\section*{The zeta value as the cutoff-independent term of a smoothed sum}

The series $1+2+3+\cdots$ diverges, but it becomes finite when its terms are switched off smoothly beyond some large index $N$. We shall show that the resulting sum contains a term that depends neither on $N$ nor on the manner of switching off, and that this term is a value of Riemann's zeta function. We then use it to find two zero-point energies and the orbital susceptibility of an electron gas. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and a first example}

Let $s\ge 0$ be an integer and $N>0$ a real number. A \emph{cutoff function} $\eta$ has three properties:
\begin{enumerate}
\item[(i)] it is infinitely differentiable on $[0,\infty)$, with derivatives at $0$ taken from the right;
\item[(ii)] it and each of its derivatives fall faster than every power of $1/x$ as $x\to\infty$;
\item[(iii)] $\eta(0)=1$.
\end{enumerate}
The smoothed sum and the corresponding moment are
\begin{equation}\label{eq:def}
S_s(N)=\sum_{n=1}^{\infty} n^s\,\eta(n/N),\qquad
I_s=\int_0^\infty x^s\,\eta(x)\,dx .
\end{equation}
Both converge by (ii). By (i) and (iii), each term of the sum tends to $n^s$ as $N\to\infty$. The symbol $O(N^{-p})$ stands for a quantity bounded by a constant times $N^{-p}$ for $N\ge1$, where the constant may depend on $s$, $p$ and $\eta$. The function $\zeta(z)$ is $\sum_{n\ge1}n^{-z}$ for $\mathrm{Re}\,z>1$ and the analytic continuation of this sum elsewhere.

\medskip\noindent\textbf{Predict.} Take $s=1$ and $\eta(x)=\mathrm{e}^{-x}$. With what power of $N$ does the sum grow, and is anything left when that growth is subtracted?

\medskip
Put $t=1/N$. The geometric series gives $S_0=1/(\mathrm{e}^t-1)$, and applying $-d/dt$ brings down a factor $n$ in each term. Since $4\sinh^2(t/2)=t^2(1+t^2/12+t^4/360+\cdots)$,
\begin{equation}\label{eq:example}
S_1(N)=\frac{1}{4\sinh^2(t/2)}=N^2-\frac1{12}+\frac{1}{240N^2}+O(N^{-4}).
\end{equation}
The growing term is $N^2I_1$, the value obtained by replacing the sum with an integral. The constant $-1/12$ therefore belongs to the difference between sum and integral, and we need a formula for that difference.

\subsection*{2. The difference between a sum and an integral}

Define the Bernoulli polynomials by $b_0(x)=1$ and, for $k\ge1$, by
\begin{equation}\label{eq:bern}
b_k'(x)=k\,b_{k-1}(x),\qquad \int_0^1 b_k(x)\,dx=0 .
\end{equation}
The first condition fixes $b_k$ up to a constant, and the second fixes the constant. Four integrations give
\begin{equation}\label{eq:blist}
\begin{aligned}
b_1&=x-\tfrac12, & b_2&=x^2-x+\tfrac16,\\
b_3&=x^3-\tfrac32x^2+\tfrac12x,\qquad & b_4&=x^4-2x^3+x^2-\tfrac1{30}.
\end{aligned}
\end{equation}
For $k\ge2$, Eq.~\eqref{eq:bern} implies $b_k(1)-b_k(0)=k\int_0^1b_{k-1}\,dx=0$. The periodic extension $\tilde b_k(x)=b_k(x-\lfloor x\rfloor)$ is thus continuous for $k\ge2$, whereas $\tilde b_1$ is a sawtooth that drops from $1/2$ to $-1/2$ at each integer.

\medskip\noindent\textbf{Predict.} Let $f$ have properties (i) and (ii). What does an integration by parts of $\tilde b_1f'$ over one period produce?

\medskip
The sawtooth has unit slope and the end values $\mp1/2$, so
\begin{equation}
\int_{n-1}^{n}\tilde b_1f'\,dx=\frac{f(n)+f(n-1)}{2}-\int_{n-1}^{n}f\,dx .
\end{equation}
Add these equations for $n=1,2,\dots$. Each $f(n)$ with $n\ge1$ occurs twice with weight $1/2$, and $f(0)$ occurs once. Hence
\begin{equation}\label{eq:first}
\sum_{n=1}^\infty f(n)=\int_0^\infty f\,dx-\frac12f(0)+R_1,
\end{equation}
where $R_1$ is the first of the remainders
\begin{equation}\label{eq:rem}
R_p=\frac{(-1)^{p+1}}{p!}\int_0^\infty \tilde b_p(x)\,f^{(p)}(x)\,dx .
\end{equation}

\medskip\noindent\textbf{Predict.} Integrate $R_p$ by parts once more. Do the positive integers contribute boundary terms again?

\medskip
They do not. Between integers $\tilde b_p=\tilde b_{p+1}'/(p+1)$, and $\tilde b_{p+1}$ is continuous, so the boundary terms of neighbouring intervals cancel. The term at infinity vanishes by (ii). The term at the origin remains:
\begin{equation}\label{eq:rec}
R_p=C_p\,\frac{f^{(p)}(0)}{p!}+R_{p+1},\qquad
C_p=(-1)^p\,\frac{b_{p+1}(0)}{p+1}.
\end{equation}
The same definition gives $C_0=-1/2$, which is the coefficient of $f(0)$ in Eq.~\eqref{eq:first}. Repeated use of Eq.~\eqref{eq:rec} yields the Euler--Maclaurin formula, valid for each $p\ge1$:
\begin{equation}\label{eq:em}
\sum_{n=1}^\infty f(n)=\int_0^\infty f\,dx+\sum_{k=0}^{p-1}C_k\,\frac{f^{(k)}(0)}{k!}+R_p .
\end{equation}
From Eq.~\eqref{eq:blist} the first coefficients are
\begin{equation}\label{eq:C}
C_0=-\frac12,\qquad C_1=-\frac1{12},\qquad C_2=0,\qquad C_3=\frac1{120}.
\end{equation}

\subsection*{3. Counting powers of $N$}

Now choose $f(x)=x^s\eta(x/N)$. With $g(u)=u^s\eta(u)$ this reads $f(x)=N^sg(x/N)$, and the chain rule gives
\begin{equation}\label{eq:scale}
f^{(k)}(x)=N^{s-k}\,g^{(k)}(x/N).
\end{equation}

\medskip\noindent\textbf{Predict.} Which term of the finite sum in Eq.~\eqref{eq:em} is free of $N$? What property of $\eta$ enters it?

\medskip
By Eq.~\eqref{eq:scale} it is the term $k=s$. To find its value, note that multiplication by $u^s$ shifts the Taylor coefficients of $\eta$ by $s$ places. Thus $g^{(k)}(0)=0$ for $k<s$, and for $k=s+j$ with $j\ge0$,
\begin{equation}
\frac{f^{(s+j)}(0)}{(s+j)!}=\frac{\eta^{(j)}(0)}{j!\,N^j}.
\end{equation}
The term $k=s$ is $C_s\,\eta(0)$, and the shape of $\eta$ does not enter it. The integral in Eq.~\eqref{eq:em} becomes $N^{s+1}I_s$ on substituting $x=Nu$.

It remains to show that the remainder cannot supply another constant. The same substitution in Eq.~\eqref{eq:rem} gives
\begin{equation}\label{eq:bound}
|R_p|\le\frac{N^{s+1-p}}{p!}\,\max_{0\le x\le1}|b_p(x)|\int_0^\infty|g^{(p)}(u)|\,du ,
\end{equation}
and the last integral is finite by (i) and (ii).

\medskip\noindent\textbf{Predict.} How large must $p$ be for this bound to vanish as $N\to\infty$?

\medskip
The exponent must be negative, so we need $p\ge s+2$. More generally, fix an integer $J\ge0$ and take $p=s+J+2$. The remainder is then $O(N^{-J-1})$, and so is the last term of the finite sum, which has $j=J+1$. Combining the two, we obtain
\begin{equation}\label{eq:full}
S_s(N)=N^{s+1}I_s+\sum_{j=0}^{J}C_{s+j}\,\frac{\eta^{(j)}(0)}{j!\,N^j}+O(N^{-J-1}).
\end{equation}
This is a statement about $N\to\infty$ at fixed $J$, and it does not require the series in $j$ to converge. Property (iii) has not been used, so Eq.~\eqref{eq:full} holds for any function with properties (i) and (ii).

\subsection*{4. Why the constant is a zeta value}

\noindent\textbf{Predict.} The numbers $C_s$ do not depend on $\eta$, so one convenient cutoff suffices to identify them. Which cutoff connects the sum with $\zeta(z)$?

\medskip
The exponential does, because $\int_0^\infty t^{z-1}\mathrm{e}^{-nt}\,dt=\Gamma(z)\,n^{-z}$. For $\mathrm{Re}\,z>1$ absolute convergence allows us to sum over $n$ under the integral:
\begin{equation}\label{eq:mellin}
\Gamma(z)\,\zeta(z)=\int_0^\infty\frac{t^{z-1}}{\mathrm{e}^t-1}\,dt .
\end{equation}
Equation~\eqref{eq:full} with $s=0$, $\eta(x)=\mathrm{e}^{-x}$ and $t=1/N$ describes the integrand for $0<t\le1$:
\begin{equation}
\frac1{\mathrm{e}^t-1}=\frac1t+\sum_{j=0}^{J}\frac{(-1)^jC_j}{j!}\,t^j+r_J(t),
\end{equation}
where $|r_J(t)|$ is at most a constant times $t^{J+1}$. Split the integral in Eq.~\eqref{eq:mellin} at $t=1$ and integrate the powers over the lower part:
\begin{equation}\label{eq:poles}
\Gamma(z)\,\zeta(z)=\frac1{z-1}+\sum_{j=0}^J\frac{(-1)^jC_j}{j!\,(z+j)}+A_J(z).
\end{equation}
Here $A_J$ is the integral of $t^{z-1}r_J$ from $0$ to $1$ plus that of $t^{z-1}/(\mathrm{e}^t-1)$ from $1$ to $\infty$. Both converge uniformly on compact subsets of $\mathrm{Re}\,z>-J-1$, so $A_J$ is analytic there. Equation~\eqref{eq:poles} is therefore the analytic continuation of $\Gamma\zeta$ to that half-plane.

\medskip\noindent\textbf{Predict.} Take $J\ge s$. The right side of Eq.~\eqref{eq:poles} has a pole term at $z=-s$. Must $\zeta$ be singular there?

\medskip
No, because $\Gamma$ has a simple pole at the same point. The relation $\Gamma(z)=\Gamma(z+s+1)/[z(z+1)\cdots(z+s)]$ shows that its residue is $(-1)^s/s!$. Dividing Eq.~\eqref{eq:poles} by $\Gamma(z)$ and letting $z\to-s$ leaves the ratio of the residues,
\begin{equation}\label{eq:zeta}
\zeta(-s)=C_s .
\end{equation}
Equation~\eqref{eq:C} thus lists $\zeta(0)$, $\zeta(-1)$, $\zeta(-2)$ and $\zeta(-3)$. Setting $J=0$ in Eq.~\eqref{eq:full} and using (iii), we reach the result: for each integer $s\ge0$ and each $\eta$ with properties (i) to (iii),
\begin{equation}\label{eq:main}
\boxed{\;\sum_{n=1}^\infty n^s\,\eta(n/N)=N^{s+1}\int_0^\infty x^s\eta(x)\,dx+\zeta(-s)+O(1/N).\;}
\end{equation}
Replacing $\eta(x)$ by another cutoff $\eta(\kappa x)$, with $\kappa>0$, multiplies $I_s$ by $\kappa^{-s-1}$ and $\eta^{(j)}(0)$ by $\kappa^j$. Every nonzero term displayed in Eq.~\eqref{eq:full} therefore changes with the cutoff, except $\zeta(-s)$. For $s=1$ and $\eta=\mathrm{e}^{-x}$, the terms $j=0$, $1$ and $2$ are $-1/12$, $0$ and $1/(240N^2)$, as in Eq.~\eqref{eq:example}.

The difference $S_1(N)-N^2I_1$ between sum and integral is plotted against $N$ for the cutoffs $\mathrm{e}^{-x}$, $(1+x)\,\mathrm{e}^{-x}$ and $\mathrm{e}^{-x^2}$, which have $I_1=1$, $3$ and $1/2$. The curves disagree at small $N$, but all three settle on $\zeta(-1)=-1/12$ once $N$ exceeds a few units. The first approaches it from above and the other two from below, following the sign of $\eta''(0)$ in the term $j=2$ of Eq.~\eqref{eq:full}.

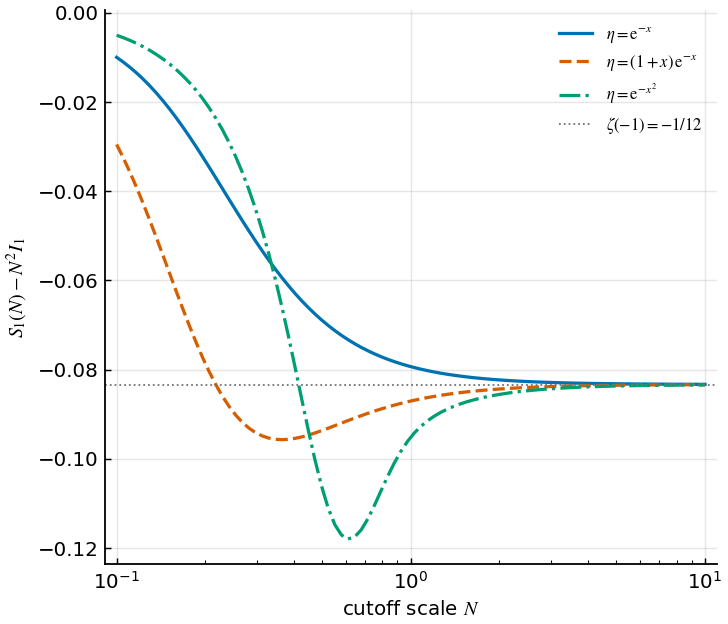

\medskip\noindent\textbf{Predict.} Does a sharp cutoff, equal to $1$ for $x\le1$ and to $0$ beyond, also give $-1/12$ for $s=1$?

\medskip
For integer $N$ it gives $N^2/2+N/2$. Subtracting $N^2I_1=N^2/2$ leaves $N/2$, which has no finite limit. Property (i) therefore cannot simply be dropped.

\subsection*{5. Two zero-point energies}

Assign to each mode of frequency $\omega$ the energy $\tfrac12\hbar\omega\,\eta(\omega/\Omega)$, where the cutoff frequency $\Omega$ does not depend on the size of the system. Define the Casimir energy as the excess of the total over the energy of an equal portion of the unbounded system, in the limit $\Omega\to\infty$. The energy of that portion is obtained by replacing the sum over the mode index with an integral.

A line of length $L$ with fixed ends, one polarisation and wave speed $v$ has the frequencies $\omega_n=n\pi v/L$, $n\ge1$. With $N=\Omega L/(\pi v)$, Eq.~\eqref{eq:main} gives the total
\begin{equation}
\frac{\pi\hbar v}{2L}\,S_1(N)=\frac{\hbar\Omega^2I_1}{2\pi v}\,L+\frac{\pi\hbar v}{2L}\,\zeta(-1)+O(1/\Omega).
\end{equation}
The first term is the integral that is to be subtracted, so the Casimir energy is
\begin{equation}
E=-\frac{\pi\hbar v}{24L}.
\end{equation}

For two ideally conducting plates in vacuum, a distance $a$ apart, take the modes $\omega=c\sqrt{q^2+(n\pi/a)^2}$. Here $c$ is the speed of light and $\mathbf q$ the wave vector along the plates. There are two polarisations for $n\ge1$ and one for $n=0$.

\medskip\noindent\textbf{Predict.} After the integration over $\mathbf q$, which zeta value will appear?

\medskip
At fixed $n$ the measure $d^2q/(2\pi)^2$ becomes $\omega\,d\omega/(2\pi c^2)$. With $N=\Omega a/(\pi c)$, the energy per unit area is
\begin{equation}\label{eq:plates}
\frac{\hbar\Omega^3}{2\pi c^2}\Bigl[\tfrac12G(0)+\sum_{n=1}^\infty G(n/N)\Bigr],\qquad
G(u)=\int_u^\infty x^2\eta(x)\,dx .
\end{equation}
The function $G$ has properties (i) and (ii). From $G'=-u^2\eta$ we find $G'(0)=G''(0)=0$ and $G'''(0)=-2$, and an integration by parts gives $\int_0^\infty G\,du=I_3$. Apply Eq.~\eqref{eq:full} to $G$ with $s=0$ and $J=3$. The term $\zeta(0)G(0)$ cancels $\tfrac12G(0)$, and the bracket becomes $NI_3-\zeta(-3)/(3N^3)+O(N^{-4})$. The value that appears is thus $\zeta(-3)=1/120$. Subtracting the integral term $NI_3$ and letting $\Omega\to\infty$ gives the Casimir energy per unit area and the pressure, whose negative sign means attraction:
\begin{equation}
\mathcal E=-\frac{\pi^2\hbar c}{720\,a^3},\qquad
P=-\frac{d\mathcal E}{da}=-\frac{\pi^2\hbar c}{240\,a^4}.
\end{equation}

\subsection*{6. Landau diamagnetism from the sum over levels}

Consider a bulk gas of noninteracting electrons of charge $-e$ in an isotropic parabolic band of effective mass $m$, at temperature $T>0$ and chemical potential $\mu$. Energies are measured from the band edge, and SI units are used. We count two spin states and give them no Zeeman energy, so that the response is the orbital one. In a uniform field $B>0$ the Landau levels are
\begin{equation}
\varepsilon_n(q)=\hbar\omega_c\bigl(n+\tfrac12\bigr)+\frac{\hbar^2q^2}{2m},\qquad
\omega_c=\frac{eB}{m},\qquad n=0,1,2,\dots,
\end{equation}
where $q$ is now the wave number along the field. For each $n$, $q$ and spin there are $eB/(2\pi\hbar)$ states per unit area. The grand potential per unit volume is therefore
\begin{equation}\label{eq:phi}
\Phi=-2k_BT\,\frac{eB}{2\pi\hbar}\sum_{n=0}^\infty\int_{-\infty}^\infty\frac{dq}{2\pi}\,
\ln\Bigl[1+\mathrm{e}^{(\mu-\varepsilon_n(q))/k_BT}\Bigr].
\end{equation}

\medskip\noindent\textbf{Predict.} No cutoff has been put in by hand. What plays the part of $\eta$, and what plays the part of $N$?

\medskip
The thermal occupation switches the levels off, and $N$ is the number of level spacings in $k_BT$. To see this, define
\begin{equation}
N=\frac{k_BT}{\hbar\omega_c},\qquad y=\frac{\mu}{k_BT},\qquad
\lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}},
\end{equation}
and the Fermi--Dirac integrals
\begin{equation}
F_\nu(y)=\frac1{\Gamma(\nu+1)}\int_0^\infty\frac{w^\nu\,dw}{1+\mathrm{e}^{w-y}},\qquad \nu>-1 .
\end{equation}
Integration by parts gives $F_\nu'=F_{\nu-1}$ for $\nu>0$, and we use this relation to define $F_\nu$ for $\nu\le-1$.

In Eq.~\eqref{eq:phi} put $u=\hbar q/\sqrt{2mk_BT}$ and $y_n=y-(n+\tfrac12)/N$. The integral over $q$ becomes
\begin{equation}
\frac{2}{\sqrt\pi\,\lambda}\int_0^\infty\ln\bigl(1+\mathrm{e}^{y_n-u^2}\bigr)\,du=\frac{F_{1/2}(y_n)}{\lambda},
\end{equation}
where we integrated by parts and set $w=u^2$. Since $eB/(2\pi\hbar)=1/(N\lambda^2)$,
\begin{equation}\label{eq:W}
\Phi=-\frac{2k_BT}{\lambda^3}\,\frac{W}{N},\qquad
W=\sum_{n=0}^\infty F_{1/2}\Bigl(y-\frac{n+\frac12}{N}\Bigr).
\end{equation}
Thus $W/F_{1/2}(y)$ is a smoothed sum over half-integers with the cutoff
\begin{equation}\label{eq:etaF}
\eta(x)=\frac{F_{1/2}(y-x)}{F_{1/2}(y)} .
\end{equation}
Property (iii) holds by construction. The occupation $\rho=1/(1+\mathrm{e}^{w-y})$ obeys $\partial\rho/\partial y=\rho(1-\rho)$, so each of its derivatives is $\rho$ times a polynomial in $\rho$ and is bounded by a constant times $\mathrm{e}^{y-w}$. We may therefore differentiate under the integral, and each derivative of $\eta$ is bounded by a constant times $\mathrm{e}^{-x}$. This proves (i) and (ii).

\medskip\noindent\textbf{Predict.} How can a sum over half-integers be built from sums over integers? Does $\zeta(0)$ survive?

\medskip
The positive multiples of $1/2$ consist of the half-integers and the integers, so the sum we want is $S_0(2N)-S_0(N)$. By Eqs.~\eqref{eq:full} and \eqref{eq:zeta}, its term of order $N^{-j}$ carries the factor $(2^{-j}-1)\zeta(-j)/j!$. This factor vanishes for $j=0$, so $\zeta(0)$ drops out. It equals $-\zeta(-1)/2=1/24$ for $j=1$, zero for $j=2$, and $-7\zeta(-3)/48$ for $j=3$. Hence
\begin{equation}
\sum_{n=0}^\infty\eta\Bigl(\frac{n+\frac12}{N}\Bigr)
=NI_0+\frac{\eta'(0)}{24N}-\frac{7\,\zeta(-3)\,\eta'''(0)}{48\,N^3}+O(N^{-4}).
\end{equation}
For the cutoff \eqref{eq:etaF}, $I_0=F_{3/2}(y)/F_{1/2}(y)$, and each derivative lowers the index by one and changes the sign. With all $F_\nu$ taken at $y$,
\begin{equation}\label{eq:Wexp}
W=NF_{3/2}+\frac{\zeta(-1)\,F_{-1/2}}{2N}+\frac{7\,\zeta(-3)\,F_{-5/2}}{48\,N^3}+O(N^{-4}).
\end{equation}

\medskip\noindent\textbf{Predict.} Which of these terms survives in $\Phi$ at zero field, and does a weak field raise or lower $\Phi$?

\medskip
At fixed $T$ and $\mu$, the limit $B\to0$ is the limit $N\to\infty$. The integral term gives $\Phi(0)=-2k_BTF_{3/2}/\lambda^3$. The zero-field electron density $n_e=-\partial\Phi(0)/\partial\mu$ and its derivative $D$ are then
\begin{equation}\label{eq:dens}
n_e=\frac{2F_{1/2}}{\lambda^3},\qquad
D=\frac{\partial n_e}{\partial\mu}=\frac{2F_{-1/2}}{\lambda^3k_BT}>0 .
\end{equation}
The second term of Eq.~\eqref{eq:Wexp} adds $-\tfrac12\zeta(-1)D(\hbar\omega_c)^2$ to $\Phi$, which is positive. Define the susceptibility $\chi$ by $\Phi(B)-\Phi(0)=-\chi B^2/(2\mu_0)$ to order $B^2$, with $\mu_0$ the vacuum permeability. Then
\begin{equation}\label{eq:chi}
\chi=\zeta(-1)\,\mu_0\Bigl(\frac{e\hbar}{m}\Bigr)^2D
=-\frac13\,\mu_0\Bigl(\frac{e\hbar}{2m}\Bigr)^2D .
\end{equation}
The gas is diamagnetic because $\zeta(-1)$ is negative. Changing $y$ changes the shape of the cutoff, but the number multiplying $\mu_0(e\hbar/m)^2D$ stays $-1/12$.

If we now let $T\to0$ at fixed density, the occupation becomes a step and $F_\nu$ approaches $y^{\nu+1}/\Gamma(\nu+2)$ for $\nu>-1$. Equation~\eqref{eq:dens} then gives $D=3n_e/(2E_F)$, with $E_F=\hbar^2k_F^2/(2m)$ and $k_F=(3\pi^2n_e)^{1/3}$, so that $\chi$ tends to
\begin{equation}\label{eq:chi0}
\chi_0=-\frac{\mu_0e^2k_F}{12\pi^2m}.
\end{equation}

\subsection*{7. Numerical illustration}

Take the electron gas of a model heavily doped semiconductor at $T=300$~K. Its effective mass is assumed to be $0.1$ times the free-electron mass, and its density is assumed to be $n_e=10^{19}\ \mathrm{cm^{-3}}$; the numbers below are those of this model. The thermal wavelength is $\lambda=13.6$~nm. Solving the first of Eqs.~\eqref{eq:dens} gives $y=6.42$, or $\mu=166$~meV, which we hold fixed when the field is applied. At this $y$,
\begin{equation}
F_{3/2}=36.04,\qquad F_{-1/2}=2.825,\qquad F_{-5/2}=-0.0211,
\end{equation}
and $D=8.67 \times 10^{19}\ \mathrm{eV^{-1}\,cm^{-3}}$. Equation~\eqref{eq:chi} gives $\chi=-1.95 \times 10^{-6}$, while the zero-temperature limit \eqref{eq:chi0} is $\chi_0=-1.99 \times 10^{-6}$.

To check the expansion, we add up the levels in Eq.~\eqref{eq:W} directly, from $n=0$ to $n=80$. Since $F_{1/2}(y_n)<\mathrm{e}^{y_n}$, the omitted terms total less than $\mathrm{e}^{y_{81}}/(1-\mathrm{e}^{-1/N})$. This bound is $2.4 \times 10^{-13}$ at $B=10$~T and is smaller at the higher fields used below. From the direct sum we form
\begin{equation}
Z=\frac{2N\,(W-NF_{3/2})}{F_{-1/2}},\qquad \delta=\frac{Z}{\zeta(-1)}-1 .
\end{equation}

\medskip\noindent\textbf{Predict.} To what number should $Z$ be close, and how should $\delta$ change when the field is doubled?

\medskip
By Eq.~\eqref{eq:Wexp}, $Z$ tends to $\zeta(-1)=-0.0833333$ as $B\to0$, and the leading term of $\delta$ is
\begin{equation}
\delta_1=-\frac{7\,F_{-5/2}}{240\,F_{-1/2}\,N^2}.
\end{equation}
Doubling the field halves $N$ and so multiplies $\delta_1$ by four. The direct sums give the following values.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$B$ (T) & $N$ & $W$ & $NF_{3/2}$ & $Z$ & $10^6\,\delta$ & $10^6\,\delta_1$\\
\hline
$10$ & $2.23$ & $80.4265$ & $80.4792$ & $-0.0833370$ & $43.7$ & $43.7$\\
$15$ & $1.49$ & $53.5737$ & $53.6528$ & $-0.0833415$ & $98.2$ & $98.4$\\
$20$ & $1.12$ & $40.1342$ & $40.2396$ & $-0.0833479$ & $174$ & $175$\\
\hline
\end{tabular}
\end{center}

Across the table $W$ falls to about half its first value, while $Z$ stays within one part in a thousand of $-1/12$. The small departure $\delta$ agrees to within 2 per cent with $\delta_1$, the term fixed by $\zeta(-3)$. At $B=10$~T the direct sum over levels gives $-2\mu_0[\Phi(B)-\Phi(0)]/B^2=-1.95025 \times 10^{-6}$, and the zeta value in Eq.~\eqref{eq:chi} gives $\chi=-1.95016 \times 10^{-6}$.